**1. A gas molecule strikes a vibrating diatomic and may carry off one vibrational quantum. Which of three approach speeds is best placed to do it?**

It depends on temperature. Each coloured line multiplies $P(v)$, the chance of removing the quantum at approach speed $v$, by the Boltzmann factor $e^{-\mu v^2/2kT}$, where $\mu$ is the relative mass. Follow whichever coloured line is uppermost from left to right. The lead changes hands twice, each time to a slower speed. The crossing of orange and blue changes no leader, because teal lies above it.

**2. How much more effective is one collision at 3300 m/s than one at 2500 m/s?**

The crossing of orange and teal tells you. There, the faster collision's advantage in $P$ exactly pays for its rarity. With $\mu = 15$ u, $\mu/2k = 9.02\times10^{-4}$ K s²/m², and the crossing lies near 1130 K:

$$\frac{P(3300)}{P(2500)}=\exp\left[\frac{9.02\times10^{-4}\,(3300^2-2500^2)}{1130}\right]\approx e^{3.7}\approx 40.$$

A faster blow is shorter, so less of its push is cancelled by the oscillator's reversals.

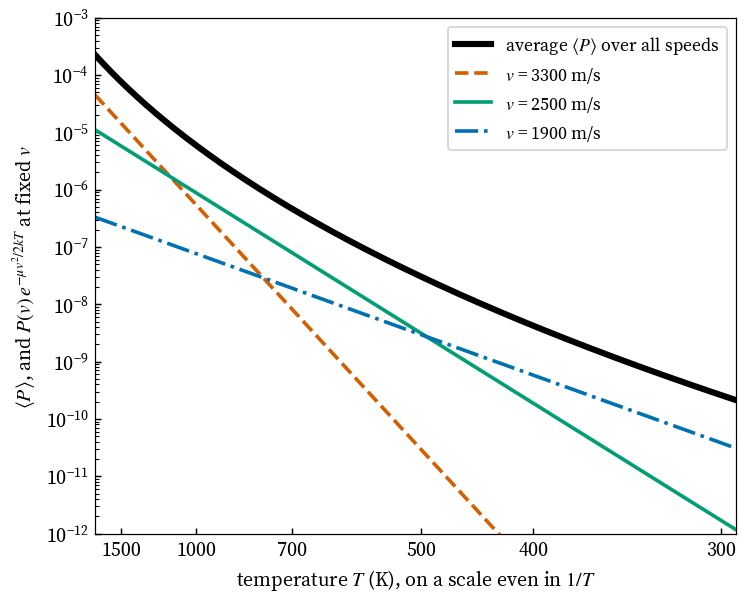

**3. The thermal average also weights each small interval of speed by $\mu v/kT$. Does orange then lose its lead to teal at the same temperature?**

No, it holds on a little longer as the gas cools. At any one temperature the extra weight favours orange by $3300/2500=1.32$. The exponent in question 2 can therefore grow by $\ln 1.32=0.28$ before teal catches up, from 3.70 to 3.98. The exchange moves to about $1130\times3.70/3.98\approx1050$ K.

**4. What activation energy would an experimenter extract from the black curve?**

One that depends on where the measurement was made. On this scale a slope measures an energy, and each coloured line has the fixed slope of its own collision energy, $\mu v^2/2$. Lay a ruler along a coloured line and slide it up, without turning it, until it just touches the black curve. Set to orange, it touches near the left edge; set to blue, towards the right. Find the contact for teal yourself: it falls within the range where teal leads.

The apparent activation energy at each contact is that line's $\mu v^2/2$: 0.85 eV for orange, but only 0.28 eV for blue. Neither is a barrier height. The slope of the black curve gives the mean energy of the collisions that succeed, less $kT$, and cooling hands the work to slower collisions.

These energies belong to a model with round values loosely resembling O₂ in N₂, in which the colliding partners' motion ignores the quantum they receive. Including that energy exchange makes removal about three times likelier at 1000 K, and the gain changes with temperature, so the slopes would shift too.